Diluted magnetoresistance of a junction reading one skyrmion

1. Premises and conventions

A magnetic tunnel junction consists of a reference layer, an insulating barrier and a free layer. The free layer holds one skyrmion or bubble: a reversed core in a background magnetised the opposite way. We seek the resistance of the junction as a function of the share of its area that the core takes up.

The layers lie parallel to the xy plane. The junction area A is the area through which current crosses the barrier; the free layer may extend beyond it. The direction of the free-layer magnetisation is the unit vector

m = (sin θ cos φ, sin θ sin φ, cos θ),

where the polar angle θ and the azimuth φ are functions of x and y.

P1. Magnetic state. The reference layer is uniformly magnetised along +z. The texture m is static, does not vary across the thickness of the free layer and is not changed by the read current.

P2. Equipotential electrodes. Each electrode is at one potential, so the same voltage V lies across every part of the barrier. There is no resistance in series with the barrier.

P3. Local, linear conduction. The current density through the barrier is j = gV. The conductance per unit area g is positive and independent of V. The barrier is uniform, and g at a point is fixed by m at that point. Its value is g_P for m = +z (parallel) and g_AP for m = −z (antiparallel), with g_AP < g_P.

P4. Sharp core. The part of the junction covered by the core has area fA, with 0 ≤ f ≤ 1, and there m = −z. On the remaining area (1 − f)A, m = +z. The wall between the two has zero width.

Sections 2 to 4 rest on P1 to P4. From Section 5 on, P4 is replaced by a premise on the angular dependence of g, so that a wall of finite width can be treated.

The uniform states have resistances R_P and R_AP. Their magnetoresistance ratio T (not a temperature) and the signal S of a state with resistance R are defined as

T = (R_AP − R_P)/R_P,   S = (R − R_P)/R_P.   (1)

Both are referred to the parallel state.

2. Conductance as an area integral

The total current I is the integral of j over the junction. By P2 the voltage is the same at every point and comes out of the integral:

I = ∫ j dA = V ∫ g dA.

The conductance G = I/V = 1/R is therefore

G = ∫ g dA.   (2)

This is parallel conduction: the area elements share one voltage, so their conductances add.

For the two uniform states g is constant, and (2) gives

1/R_P = G_P = g_P A,   1/R_AP = G_AP = g_AP A.

By (1), R_AP = (1 + T) R_P. Taking reciprocals and cancelling A,

g_AP = g_P/(1 + T).   (3)

The condition g_AP < g_P of P3 is thus the same as T > 0. The two uniform resistances and the area fix both local conductances.

3. The sharp core

By P4 the integral (2) splits into two regions, each with constant g:

G = (1 − f) A g_P + f A g_AP.   (4)

Divide by G_P = g_P A and insert (3):

G/G_P = 1 − f + f/(1 + T) = 1 − fT/(1 + T).   (5)

The conductance is linear in f. Over a common denominator,

G/G_P = (1 + T − fT)/(1 + T) = [1 + (1 − f)T]/(1 + T).

The resistance ratio is the reciprocal:

R/R_P = (1 + T)/[1 + (1 − f)T].   (6)

Subtract 1. The numerator becomes (1 + T) − [1 + (1 − f)T] = fT, so

S = (R − R_P)/R_P = fT/[1 + (1 − f)T].   (7)

This is the diluted magnetoresistance. At f = 0 it gives S = 0, the parallel state. At f = 1 it gives S = T, the antiparallel state.

The core enters (4) through its area within the junction. Its shape and position do not appear, so a rigid core that moves while staying wholly inside the junction leaves R unchanged. A core that straddles the edge counts with the part that overlaps the junction. For a circular core of radius a wholly inside a circular junction of radius b, f = a²/b².

4. Consequences

Write D = 1 + (1 − f)T for the denominator of (7). Since 0 ≤ f ≤ 1 and T > 0, it obeys 1 ≤ D ≤ 1 + T.

(a) Origin of the dilution. The current through the core is I_core = f A g_AP V, and the total current is GV. With (3) and G/G_P = D/(1 + T),

I_core/I = [f/(1 + T)] × [(1 + T)/D] = f/D.

Comparison with (7) gives

S = T I_core/I.   (8)

The signal is the full ratio T weighted by the share of the current that crosses the core. Two factors reduce this share. The factor f is the share of the area. The factor 1/D arises because the background conducts better and carries a higher current density than the core.

(b) Bounds. Subtracting over common denominators,

fT − S = fT(D − 1)/D = f(1 − f)T²/D,

S − fT/(1 + T) = fT(1 + T − D)/[(1 + T)D] = f²T²/[(1 + T)D].

Neither right-hand side is negative, so

fT/(1 + T) ≤ S ≤ fT.   (9)

The upper bound is what an area average of the resistances, (1 − f)R_P + fR_AP, would give for the signal. For f > 0 that average overstates the signal by the factor D.

(c) Small cores. Put q = fT/(1 + T), so that 0 ≤ q < 1. By (5), R/R_P = 1/(1 − q), and the geometric series gives

S = q/(1 − q) = q + q² + q³ + …   (10)

Keeping the first term makes a relative error (S − q)/S = q. The initial slope of S against f is therefore T/(1 + T), which is smaller than T.

(d) Dependence on f. By (6), S = (1 + T)/D − 1, and dD/df = −T. Hence

dS/df = T(1 + T)/D²,   d²S/df² = 2T²(1 + T)/D³.

Both are positive: the signal rises with f and is convex. For two fractions f₁ and f₂, with denominators D₁ and D₂, we have D₁ − D₂ = (f₂ − f₁)T, so

S₂ − S₁ = T(1 + T)(f₂ − f₁)/(D₁D₂).   (11)

(e) Inversion. Because S rises strictly with f, a reading of S determines f. Multiply (7) by D to get S(1 + T) − SfT = fT, and collect the terms in f:

f = S(1 + T)/[T(1 + S)].   (12)

Setting S = T/2 gives the fraction that yields half the full signal,

f_half = (1 + T)/(2 + T).   (13)

This exceeds 1/2 for T > 0: more than half the area must be reversed to obtain half the resistance change.

The sag of the curves below the diagonal, the upper bound S = fT of (9), is the dilution, and it deepens as T grows. The figure shows S/T from (7) against f for T = 0.3, 2 and 10. The curves reach half the full signal at f_half = 0.565, 0.750 and 0.917, respectively.

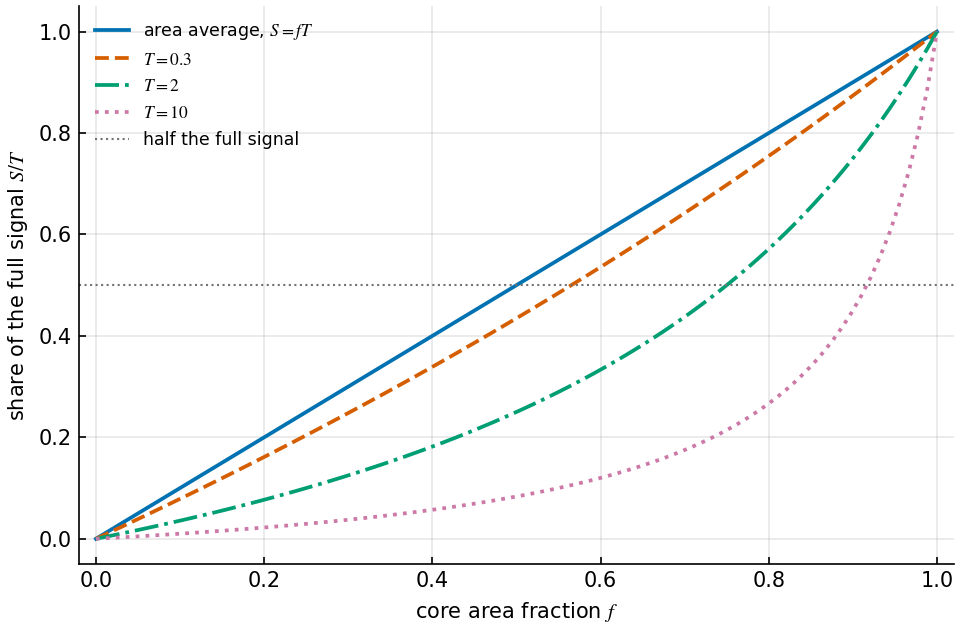

(f) Dependence on T. At fixed f with 0 < f < 1, differentiation of (7) gives ∂S/∂T = f/D² > 0. Dividing the numerator and denominator of (7) by T and letting T → ∞ gives the limit f/(1 − f). Since S rises towards this limit,

S < f/(1 − f)   (14)

for every finite T. In the limit the core is insulating and the current is confined to the area (1 − f)A, so the signal is capped by the geometry.

(g) Read-out. At fixed current I the voltage is IR, and the core raises it by

ΔV = I(R − R_P) = I R_P S.   (15)

At fixed voltage the current is proportional to G. By (5) the core lowers it by the fraction q of its parallel-state value, a change linear in f.

(h) Opposite polarity. Let the background be antiparallel to the reference layer and the core, of area fraction f, parallel. The antiparallel fraction is now 1 − f. Replacing f by 1 − f in (7) gives, for the resistance R′ of this state, (R′ − R_P)/R_P = (1 − f)T/(1 + fT). The empty junction has resistance R_AP, so the core lowers the resistance by

(R_AP − R′)/R_P = T − (1 − f)T/(1 + fT) = fT(1 + T)/(1 + fT).   (16)

The ratio of (16) to (7) is D(1 + T)/(1 + fT). It exceeds 1 for 0 < f < 1 and tends to (1 + T)² as f → 0. The same core thus gives a larger resistance step on an antiparallel background.

5. A continuous texture

In a wall of finite width θ takes all values between π and 0, so g is needed at intermediate angles. Drop P4 and assume instead:

P5. Spin-conserving tunnelling. Each electrode has two spin states, quantised along its local magnetisation. The conductance per unit area is the sum of four channels, one for each pair of a reference-layer state and a free-layer state. Each channel contributes a constant K, independent of m, times the squared modulus of the overlap of the two spin states.

The reference-layer states are the spinors |↑⟩ = (1, 0) and |↓⟩ = (0, 1). The free-layer states are the eigenvectors of m·σ, with σ the vector of Pauli matrices, for the eigenvalues +1 and −1:

|+⟩ = (cos(θ/2), exp(iφ) sin(θ/2)),

|−⟩ = (−exp(−iφ) sin(θ/2), cos(θ/2)).

The squared overlaps are read off from the components:

|⟨↑|+⟩|² = |⟨↓|−⟩|² = cos²(θ/2),

|⟨↑|−⟩|² = |⟨↓|+⟩|² = sin²(θ/2).

Summing the four channels,

g = [K(↑,+) + K(↓,−)] cos²(θ/2) + [K(↑,−) + K(↓,+)] sin²(θ/2).

Setting θ = 0 identifies the first bracket as g_P. Setting θ = π identifies the second as g_AP. With cos²(θ/2) = 1 − sin²(θ/2),

g = g_P − (g_P − g_AP) sin²(θ/2).   (17)

Insert (17) in (2) and define the effective reversed fraction

f_eff = (1/A) ∫ sin²(θ/2) dA = (1 − ⟨m_z⟩)/2,   (18)

where ⟨m_z⟩ is the average of m_z = cos θ over the junction. The second form follows from sin²(θ/2) = (1 − cos θ)/2. The conductance becomes

G = (1 − f_eff) A g_P + f_eff A g_AP.

This is (4) with f_eff in place of f, and 0 ≤ f_eff ≤ 1. The steps from (4) to (7) carry over unchanged:

S = f_eff T/[1 + (1 − f_eff)T].   (19)

For a sharp core sin²(θ/2) is 1 inside and 0 outside, so f_eff = f and (7) is recovered.

The azimuth φ has dropped out of (17). Textures with the same θ(x, y) therefore have the same resistance, whatever the direction in which the wall magnetisation points and however many times it winds around the core. Under these premises the junction measures ⟨m_z⟩; it does not measure the winding number.

6. Effective fraction for a wall of finite width

Take a circular junction of radius b with a concentric core, and let r be the distance from the centre. Assume the model profile

m_z = tanh[(r − a)/w],   0 < a < b,   w > 0.   (20)

Here a is the core radius, defined by m_z = 0, and w is the wall-width parameter. From (1 − tanh z)/2 = 1/[1 + exp(2z)],

sin²(θ/2) = u(r − a),   where u(s) = 1/[1 + exp(2s/w)].

The reversed area is then

A f_eff = 2π ∫ r u(r − a) dr,   r from 0 to b.

Compare it with the sharp core of the same radius, whose area is πa². Outside, at r = a + s, the wall adds u(s) to the reversed share. Inside, at r = a − s, it removes 1 − u(−s), which equals u(s). Writing ∫[x₁, x₂] for an integral from x₁ to x₂,

A f_eff − πa² = 2π ∫[0, b − a] (a + s) u(s) ds − 2π ∫[0, a] (a − s) u(s) ds.

Extend both integrals to infinity and subtract what this adds. In the extended integrals the terms proportional to a cancel and the terms proportional to s add:

A f_eff − πa² = 4π ∫[0, ∞] s u(s) ds − E,   (21)

E = 2π ∫[b − a, ∞] (a + s) u(s) ds + 2π ∫[a, ∞] (s − a) u(s) ds.

For the main term substitute t = 2s/w. For t > 0 expand 1/(1 + exp t) as the sum over k ≥ 1 of (−1)^(k+1) exp(−kt). The integral of t exp(−kt) from 0 to ∞ is 1/k². Termwise integration is allowed because the sum of 1/k² converges. Thus

∫[0, ∞] t dt/(1 + exp t) = 1 − 1/4 + 1/9 − … = π²/12,

and the main term of (21) is 4π(w/2)² π²/12 = π³w²/12.

Both integrands in E are positive, so E > 0. Also u(s) < exp(−2s/w), and with this exponential in place of u the two integrals are elementary:

∫[b − a, ∞] (a + s) exp(−2s/w) ds = (bw/2 + w²/4) exp[−2(b − a)/w],

∫[a, ∞] (s − a) exp(−2s/w) ds = (w²/4) exp(−2a/w).

Divide (21) by A = πb² and write ε = E/(πb²):

f_eff = a²/b² + π²w²/(12b²) − ε,   (22)

0 < ε < [w/b + w²/(2b²)] exp[−2(b − a)/w] + [w²/(2b²)] exp(−2a/w).   (23)

The remainder ε falls exponentially as the distances from the wall to the centre and to the junction edge grow in units of w. Apart from ε, the wall raises the reversed fraction by the relative amount π²w²/(12a²). There is no term linear in w: the gain outside and the loss inside have the same profile u(s), and they differ through the greater circumference of the outer ring.

Range of validity: (7) holds under P1 to P4. Equation (19) holds for any texture under P1 to P3 and P5. Equations (22) and (23) require in addition the profile (20), concentric with a circular junction.

7. Numerical illustration

Take a model AlOx-barrier junction with the given ratio T = 0.3, over a circular bubble of given diameter 2a = 1 μm. Assume a concentric circular junction of diameter 2b = 2 μm, a parallel-state resistance–area product 1/g_P = 10000 Ω μm², a wall-width parameter w = 20 nm and a read current I = 10 μA. The results below belong to this model.

The junction area is A = 3.14 μm². The uniform states have

R_P = 3183 Ω,   R_AP = 4138 Ω.

For a sharp core, f = a²/b² = 0.250 and D = 1.225. Equation (7) gives

S = 6.12 %.

The bubble raises the resistance by 195 Ω, to R = 3378 Ω. By (15) the read voltage rises from 31.8 mV by ΔV = 1.95 mV.

The core covers 25 % of the area and carries 20.4 % of the current. By (8) the latter is also the share of the full ratio T that appears in the signal. The bounds (9) are 5.77 % and 7.50 %. By (14), no increase of T could raise the signal of this geometry above 33.3 %. By (13), half the full signal would need f = 0.565, a bubble of diameter 1.50 μm. With the opposite polarity, (16) gives a resistance drop of 289 Ω.

Used in reverse, (12) returns the diameter 1 μm from the signal. Reading the same signal as fT would give a diameter of 0.904 μm, too small by 9.6 %.

With the wall included, (22) gives f_eff = 0.25033, and the upper bound (23) on the remainder ε evaluates to 3.9 × 10⁻²⁴. By (11) the wall raises the signal by 0.14 % of its value, from S = 6.122 % for the sharp core to S = 6.131 % for the bubble with its wall.